# Heat on an endless rod, density error in a periodic cell

Deposit heat at one point of an infinite rod and withdraw the same amount symmetrically around it. The warm core spreads, and its edge moves out as the square root of time. Kerker mixing does nearly the same to a neutral density error in vacuum. With step $\alpha=1$ and no electronic response ($\tilde\epsilon=1$, a linear model), each step multiplies a wave $G$ by $k_0^2/(k_0^2+G^2)$, where $k_0$ is the Kerker wave vector. For $G\ll k_0$ this is diffusion with constant $1/k_0^2$ per step. Plain mixing at $\alpha=1$ would remove the same error in a single step.

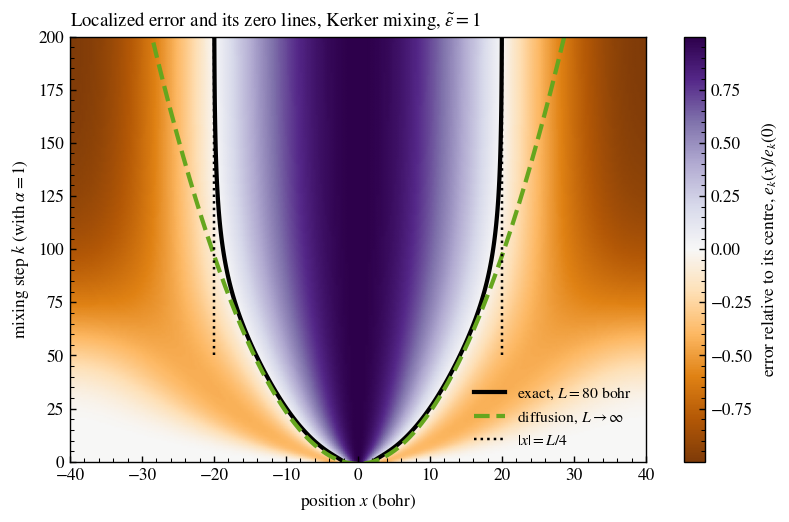

## What carries over

The dashed green curve is the edge of the core on the endless rod,

$$x_0^2=s^2+\frac{2k}{k_0^2},$$

with $s$ the initial half-width of the core. Read the step $k_\times$ at which it crosses the dotted line $|x|=L/4$. Neglecting $s$, $\sqrt{2k_\times}/(L/4)$ returns $k_0\approx0.7$ bohr⁻¹: the damping parameter is written in the opening of the parabola.

The orange bands outside the core carry over too. On the rod the profile is the negative second derivative of a Gaussian, which widens without changing form. Its troughs therefore keep a fixed depth relative to the centre, $-2e^{-3/2}\approx-0.45$. Follow a band outwards from the bottom of the map and its colour hardly changes.

## What the cell changes

Any brown deeper than that value is foreign to the rod. It begins within the bands, where each trough meets the tail of the neighbouring image's trough. By about step 80 the deepest colour has moved to $x=\pm40$ bohr, one and the same point of the periodic cell, where the two images contribute equally. At that step the black and green lines still run close together, so the outer region registers the finite cell before the edge of the core does.

Higher up, the black line turns vertical. The wave at $2G_1$, with $G_1=2\pi/L$, decays about four times as fast as the one at $G_1$, so a single cosine remains. Its nodes lie at $\pm L/4$, and its trough is as deep as its crest is high.

A standing edge does not mean a standing error. The colours are divided by the value at the centre, which hides the decay of the whole pattern. That decay also differs from the rod's. There the central value eventually falls as $k^{-3/2}$, with no final rate; in the cell the last cosine falls exponentially, by a factor $e$ in about

$$\left(\frac{k_0L}{2\pi}\right)^2=\left(\frac{0.7\times80}{2\pi}\right)^2\approx79$$

steps. Doubling $L$ quadruples this number, and roughly quadruples the $k_\times$ you read. The added vacuum contains no electrons, yet Kerker mixing must still diffuse the error across it.